# Branched chain with depletion: count carriers per cycle

## System and conventions

The formal mechanism is isothermal and at constant volume. X is the chain carrier, A the depleting reactant, and B is in large excess.

1. X + A → Y + Z, rate $kAn$
2. Z + B → Y + X, instantaneous
3. Y + B → P + X, instantaneous
4. X → inert product, rate $gn$

Here $A$ and $n$ are the concentrations of A and X, and $k$ and $g$ are constants. The run starts at $A_0$ with a trace of X; all results are for the limit $n_0\to0^+$. Step 1 followed by step 2 and two of step 3 gives

$$\mathrm{X + A + 3B \to 2P + 3X},$$

a net gain of two carriers per A consumed. The carrier balance is therefore

$$\frac{dn}{dt}=2kAn-gn .$$

Growth requires $A>A_c$, with $A_c=g/(2k)$. The setting is $A_0/A_c=$ 1.05. We want the final consumption of A and the peak of $n$.

## Wrong attempt (do not reuse)

> **This derivation is wrong, and so is its peak value.**
>
> Absorb the factor 2 into $\kappa=2k$, so that $A_c=g/\kappa$, and write the one-carrier equations:
>
> $$\frac{dA}{dt}=-\kappa An,\qquad \frac{dn}{dt}=(\kappa A-g)\,n .$$
>
> Dividing gives $dn/dA=-1+A_c/A$, so $n+A-A_c\ln A$ is conserved. The peak lies at $A=A_c$:
>
> $$n_{\max}=A_0-A_c-A_c\ln\frac{A_0}{A_c}.$$
>
> For the setting this is 0.00121 $A_c$.

## The symptom

Count the carriers removed by step 4. Adding the two equations of the attempt gives $d(n+A)/dt=-gn$. Since $n$ vanishes at the start and at the end,

$$g\int n\,dt=A_0-A_\infty ,$$

which is one carrier terminated per A consumed. The net reaction creates two per A, and with none left at the end, both must have been terminated. Half of the carriers are missing.

## The faulty line

The fault is $dA/dt=-\kappa An$. Step 1 consumes one A per event, at rate $kAn=\tfrac12\kappa An$. The factor 2 belongs to the carrier gain. Moving it into the rate constant without rescaling $n$ doubles the consumption of A for a given $n$.

## Mended derivation

Keep $\kappa=2k$, but also define the rescaled carrier concentration $N=n/2$. Then $kAn=\kappa AN$, and

$$\frac{dA}{dt}=-\kappa AN,\qquad \frac{dN}{dt}=(\kappa A-g)\,N .$$

The one-carrier equations hold for $N$, so $N+A-A_c\ln A$ is conserved. In terms of the real carriers,

$$n=2\left[A_0-A-A_c\ln\frac{A_0}{A}\right].$$

**Peak.** $dn/dt=0$ at $A=A_c$, hence

$$n_{\max}=2\left[A_0-A_c-A_c\ln\frac{A_0}{A_c}\right].$$

**Final extent.** The function $A-A_c\ln A$ has its single minimum at $A_c$ and grows without bound as $A\to0$. It therefore regains its initial value at one point $A_\infty<A_c$, where $n$ returns to zero:

$$A_0-A_\infty=A_c\ln\frac{A_0}{A_\infty}.$$

The factor 2 has dropped out, so the final extent alone cannot reveal the slip.

**Carrier count.** Now $\frac{dn}{dt}+2\frac{dA}{dt}=-gn$, so $g\int n\,dt=2(A_0-A_\infty)$, as the net reaction demands.

**Other cycles.** If a cycle gains $r$ carriers per A consumed, so that $dn/dt=(rkA-g)n$ with $dA/dt=-kAn$, set $\kappa=rk$ and $N=n/r$. The same pair of equations follows, with $A_c=g/(rk)$, and the bracket for $n_{\max}$ is multiplied by $r$.

## Just above the limit

Let $\delta=(A_0-A_c)/A_c\ll1$ and $A=A_c(1+x)$. To second order in $\delta$ and $x$, the conserved quantity gives $N=\tfrac12A_c(\delta^2-x^2)$. To the same order,

$$\frac{dx}{dt}=-\frac g2(\delta^2-x^2).$$

With $\tau$ the time measured from the peak, the solution is

$$x=-\delta\tanh\frac{g\delta\tau}{2},\qquad n=A_c\delta^2\,\mathrm{sech}^2\frac{g\delta\tau}{2}.$$

As $x$ runs from $\delta$ to $-\delta$, the consumption is $2(A_0-A_c)$.

## Size of the error at $A_0/A_c=$ 1.05

| Quantity, in units of $A_c$ | Wrong attempt | Mended |
|---|---|---|
| Peak $n_{\max}$ | 0.00121 | 0.00242 |
| Carriers terminated, $g\int n\,dt$ | 0.0984 | 0.197 |
| Consumption $A_0-A_\infty$ | 0.0984 | 0.0984 |

The wrong peak is half the mended one, an error of −50%. The consumption is 9.37% of $A_0$ in both columns.

The wrong attempt is compared with the mended derivation by plotting $n$ against the remaining $A$, both in units of $A_c$, at fixed $A_0/A_c=$ 1.05; the run goes from right to left. The wrong curve has half the height of the mended one throughout, yet both peak at $A=A_c$ and fall back to zero at the same $A_\infty$.

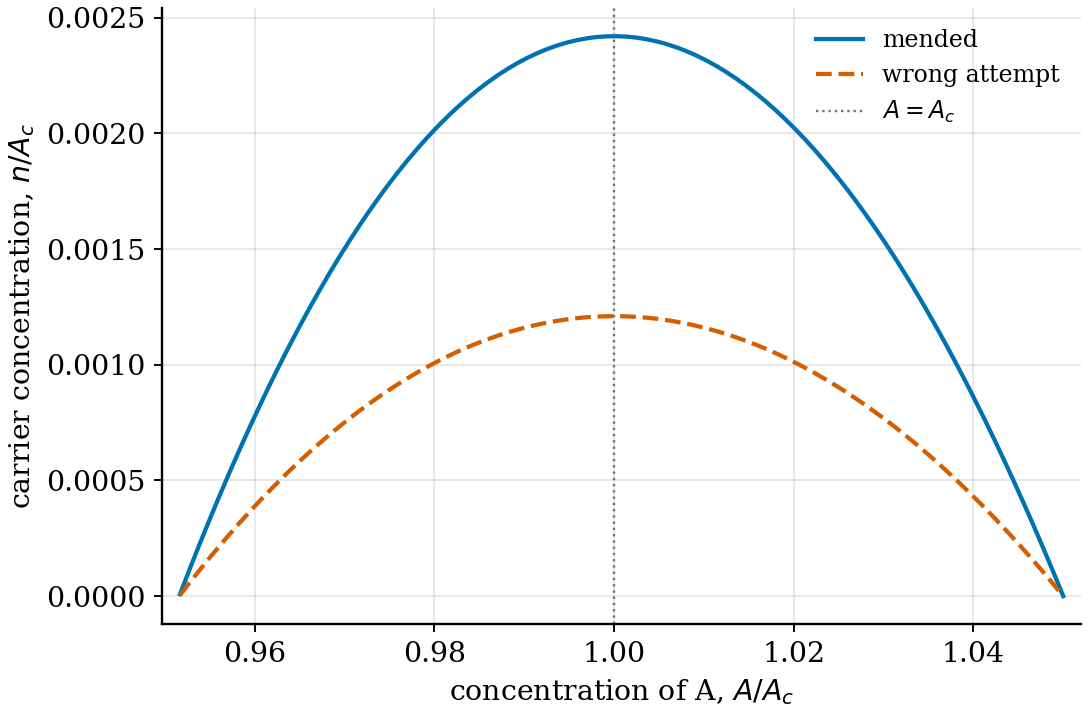

The near-limit formulas give a consumption of 0.100 $A_c$ and a peak of 0.00250 $A_c$. These exceed the mended values by 1.6% and 3.3%, so the missing factor 2 is a much larger error than the expansion in $\delta$.